Exact mean transition time of the four-state defect

An oxide defect that captures a hole can do so along two paths, each with one metastable state between the stable neutral state 1 and the stable positive state 2. The mean time from 1 to 2 follows in closed form from the six rates that act before the first arrival in 2. No separation of time scales is needed.

**1. Premises and notation**

The defect has four states:

- 1: neutral and stable, the starting state
- A: positive and metastable
- B: neutral and metastable
- 2: positive and stable, the final state

On the path through A, the defect first captures a hole (1 → A) and then relaxes structurally (A → 2). On the path through B, it first rearranges (1 → B) and then captures a hole (B → 2). The premises are these.

(i) The defect is a Markov process in continuous time: the probability of a jump in the next short interval depends on the present state alone.

(ii) Gate bias and temperature are held fixed, so the rates are constant in time.

(iii) There are no direct jumps between 1 and 2 or between A and B.

(iv) The following six rates are positive:

1 → A: a, and 1 → B: b
A → 1: r_A, and A → 2: s_A
B → 1: r_B, and B → 2: s_B

(v) At time t = 0 the defect is in state 1.

The transition time is the moment of first arrival in state 2, and τ denotes its mean. Whatever happens after that arrival has no influence on τ, so the rates out of state 2 do not enter. The process may therefore be stopped at the first arrival.

Three abbreviations for each path shorten the algebra:

R_A = r_A + s_A, R_B = r_B + s_B (total rates of leaving A and B)
u_A = a/R_A, u_B = b/R_B (pure numbers)
w_A = a s_A/R_A, w_B = b s_B/R_B (rates)

The ratio s_A/R_A is the probability that a visit to A ends in 2 and not in 1. Hence w_A is the rate of leaving 1 for A multiplied by the probability that this departure succeeds. The same holds for w_B.

**2. The mean as an integral over the survival probability**

Let p_1(t), p_A(t) and p_B(t) be the probabilities that the defect has not yet reached 2 and is in the state named. Balancing the jumps into and out of each state gives

dp_1/dt = −(a + b) p_1 + r_A p_A + r_B p_B (1)
dp_A/dt = a p_1 − R_A p_A (2)
dp_B/dt = b p_1 − R_B p_B (3)

with p_1(0) = 1 and p_A(0) = p_B(0) = 0. The probability that 2 has not been reached by time t is

S(t) = p_1(t) + p_A(t) + p_B(t).

Adding (1) to (3) cancels every jump among 1, A and B. What remains is

dS/dt = −(s_A p_A + s_B p_B).

The probability density of the arrival time is therefore f(t) = −dS/dt = s_A p_A + s_B p_B.

The mean is finite for the following reason. Choose any time t₀ > 0. From each of the states 1, A and B, state 2 can be reached through jumps of positive rate, so the probability of reaching it within t₀ is positive. Let q > 0 be the smallest of these three probabilities. By the Markov property, each further interval t₀ leaves at most a fraction 1 − q of the survivors, so S(n t₀) ≤ (1 − q)ⁿ for every whole number n. Since S never increases, it falls at least as fast as a decaying exponential. It follows that t S(t) → 0 as t → ∞, and that the integrals of p_1, p_A and p_B over all times converge.

Integration by parts up to a time t′ gives

∫₀^t′ t f(t) dt = −t′ S(t′) + ∫₀^t′ S(t) dt.

As t′ → ∞ the boundary term vanishes, and

τ = ∫₀^∞ S(t) dt = θ_1 + θ_A + θ_B, (4)

where θ_i = ∫₀^∞ p_i(t) dt. Each θ_i is the mean total time spent in state i before the first arrival in 2, summed over all visits.

**3. The three residence times**

Integrate (2) from t = 0 to ∞. The left side gives p_A(∞) − p_A(0) = 0 − 0 = 0, so

0 = a θ_1 − R_A θ_A, hence θ_A = u_A θ_1. (5)

In the same way (3) gives

θ_B = u_B θ_1. (6)

Thus u_A is the mean total time in A divided by the mean total time in 1.

Integrate (1). The left side is now p_1(∞) − p_1(0) = −1, so

−1 = −(a + b) θ_1 + r_A θ_A + r_B θ_B.

Insert (5) and (6) and collect the factor θ_1:

1 = θ_1 [a (1 − r_A/R_A) + b (1 − r_B/R_B)].

Because 1 − r_A/R_A = s_A/R_A and 1 − r_B/R_B = s_B/R_B, the bracket is w_A + w_B. Therefore

θ_1 = 1/(w_A + w_B). (7)

Substituting (5), (6) and (7) into (4) gives

τ = (1 + u_A + u_B)/(w_A + w_B). (8)

Written out in the original rates and inverted, this is

1/τ = [a s_A/(r_A + s_A) + b s_B/(r_B + s_B)] / [1 + a/(r_A + s_A) + b/(r_B + s_B)]. (9)

This is the exact mean under premises (i) to (v). The numerator is the sum of the successful departure rates from state 1. The denominator accounts for the time spent in A and B, during which no departure from 1 can occur.

**4. A second derivation from the first jump**

The same result follows by conditioning on the first jump, which also supplies the mean times from the metastable states. Let τ_1 = τ, and let T_A and T_B be the mean times to reach 2 when the defect starts in A or B.

A stay in A has mean duration 1/R_A. It ends in 1 with probability r_A/R_A, after which the Markov property makes the remaining mean time equal to τ. It ends in 2 with probability s_A/R_A, after which nothing remains. Hence

T_A = (1 + r_A τ)/R_A, T_B = (1 + r_B τ)/R_B. (10)

A stay in 1 has mean duration 1/(a + b) and ends in A with probability a/(a + b) or in B with probability b/(a + b). Hence

τ = [1 + a T_A + b T_B]/(a + b).

Multiply by a + b and insert (10):

(a + b) τ = 1 + u_A + u_B + (a r_A/R_A + b r_B/R_B) τ.

Moving the last term to the left leaves τ multiplied by a (1 − r_A/R_A) + b (1 − r_B/R_B) = w_A + w_B. Division by this factor reproduces (8).

**5. Which path completes the transition**

The final jump comes from A with probability

Π_A = ∫₀^∞ s_A p_A(t) dt = s_A θ_A.

By (5) and (7), s_A θ_A = s_A u_A/(w_A + w_B), and s_A u_A = w_A. The same steps apply to B, so

Π_A = w_A/(w_A + w_B), Π_B = w_B/(w_A + w_B). (11)

The two probabilities add to 1, as they must, since the last jump into 2 starts from either A or B.

The arrival time is not exponentially distributed. Its density at t = 0 is f(0) = s_A p_A(0) + s_B p_B(0) = 0, whereas an exponential density with mean τ starts at 1/τ. The quantity 1/τ in (9) is thus the inverse of a mean time, not a constant probability of arrival per unit time.

**6. One path alone, and the effect of opening the other**

Close path B by setting b = 0. Then u_B = w_B = 0. State B is never entered, and the derivation in Section 3 holds with its terms removed. Equation (8) becomes

τ_A = (1 + u_A)/w_A = (a + r_A + s_A)/(a s_A). (12)

Since u_A/w_A = 1/s_A, this can also be written as τ_A = 1/w_A + 1/s_A. Closing path A instead gives

τ_B = (1 + u_B)/w_B = 1/w_B + 1/s_B. (13)

The inverse mean times of the separate paths do not add up to 1/τ. From (8), (12) and (13),

1/τ_A + 1/τ_B − 1/τ
= w_A [1/(1 + u_A) − 1/(1 + u_A + u_B)] + w_B [1/(1 + u_B) − 1/(1 + u_A + u_B)]
= [w_A u_B/(1 + u_A) + w_B u_A/(1 + u_B)]/(1 + u_A + u_B). (14)

The right side is positive. Adding the inverse times of the separate paths therefore overestimates 1/τ and underestimates τ. The cause is the shared starting state: while the defect is in B it cannot leave 1 for A, and while it is in A it cannot leave 1 for B.

The change in the mean time when path B is opened follows by subtracting (8) from (12):

τ_A − τ = [(1 + u_A)(w_A + w_B) − w_A (1 + u_A + u_B)]/[w_A (w_A + w_B)]
= [w_B (1 + u_A) − w_A u_B]/[w_A (w_A + w_B)].

Replace (1 + u_A)/w_A by τ_A and u_B by w_B/s_B. With (11) this becomes

τ_A − τ = Π_B (τ_A − 1/s_B). (15)

Opening path B shortens the mean transition time if 1/s_B < τ_A and lengthens it if 1/s_B > τ_A. In the second case B acts as a detour that holds the defect for too long. The sign of the change depends on neither b nor r_B. These two rates affect its size through Π_B.

**7. Two equally fast paths**

Call the paths equally fast if each one alone gives the same mean transition time,

τ_A = τ_B = τ₀.

Equations (12) and (13) then give w_A = (1 + u_A)/τ₀ and w_B = (1 + u_B)/τ₀. Their sum is (2 + u_A + u_B)/τ₀, so (8) becomes

τ = τ₀ (1 + u_A + u_B)/(2 + u_A + u_B). (16)

An equivalent form is τ = τ₀ [1 − 1/(2 + u_A + u_B)]. Since u_A and u_B are positive, the fraction subtracted lies between 0 and 1/2, and

τ₀/2 < τ < τ₀.

A second, equally fast path therefore shortens the mean time, but by less than a factor of 2. The lower bound is approached when u_A and u_B both tend to zero at fixed τ₀, that is, when the time spent in the metastable states becomes small compared with the time spent in 1. The upper bound is approached when u_A + u_B grows without limit at fixed τ₀.

Equal speed does not imply equal use. Inserting the two expressions for w_A and w_B into (11) gives

Π_A = (1 + u_A)/(2 + u_A + u_B), (17)

which equals 1/2 if and only if u_A = u_B.

If τ₀ and the rates r_B and s_B are given, the condition τ_B = τ₀ fixes b. Equation (13) requires 1/w_B = τ₀ − 1/s_B. With 1/w_B = R_B/(b s_B), this gives

b = R_B/(s_B τ₀ − 1). (18)

A positive solution exists if and only if s_B τ₀ > 1.

**8. Numerical illustration: a p-channel transistor at 425 K**

Consider a model defect in the gate oxide of a p-channel transistor at 425 K and fixed gate bias. The structural steps are taken as thermally activated,

rate = ν exp[−E/(k_B T)],

where E is the barrier, k_B is the Boltzmann constant and T is the temperature. All three structural steps share an assumed attempt frequency ν of 10¹³ s⁻¹. The results below belong to this model.

Path A. The assumed hole capture rate is a = 20 s⁻¹, and the assumed rate of return to state 1 is r_A = 5 s⁻¹. The relaxation A → 2 has an assumed barrier of 1.0 eV, which gives s_A = 13.9 s⁻¹. Hence u_A = 1.06, and (12) gives

τ₀ = τ_A = 0.140 s.

Path B. The return B → 1 has an assumed barrier of 0.95 eV, which gives r_B = 54.3 s⁻¹. The assumed hole capture rate from B is s_B = 40 s⁻¹. The product s_B τ₀ = 5.61 exceeds 1, so the two paths can be made equally fast. Equation (18) then requires

b = 20.5 s⁻¹,

which corresponds to a barrier k_B T ln(ν/b) = 0.986 eV for the step 1 → B. The time ratio for this path is u_B = 0.217.

Both paths open. Equation (16) gives

τ = 0.0974 s, or τ/τ₀ = 0.695.

Adding the inverse times of the separate paths would instead give τ₀/2 = 0.0701 s, which is 28.0 percent below the exact mean. By (17), the transition is completed through A with probability 0.629 and through B with probability 0.371, although each path alone would take the same mean time.

All curves of the mean time τ against b start close to τ_A = 0.140 s, then fall with increasing b if 1/s_B < τ_A and rise if 1/s_B > τ_A, as (15) requires. Each curve belongs to one value of s_B, while a, r_A, s_A and r_B keep the values given above.

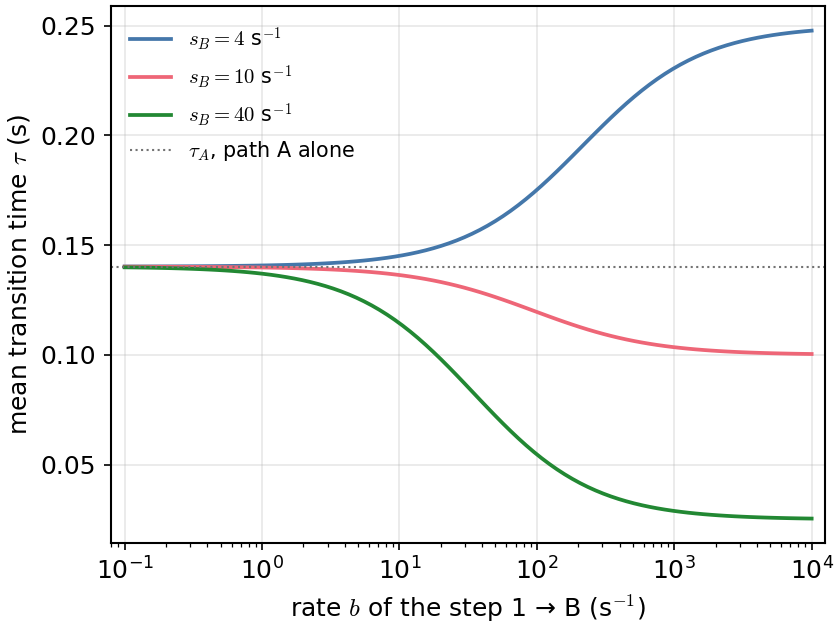

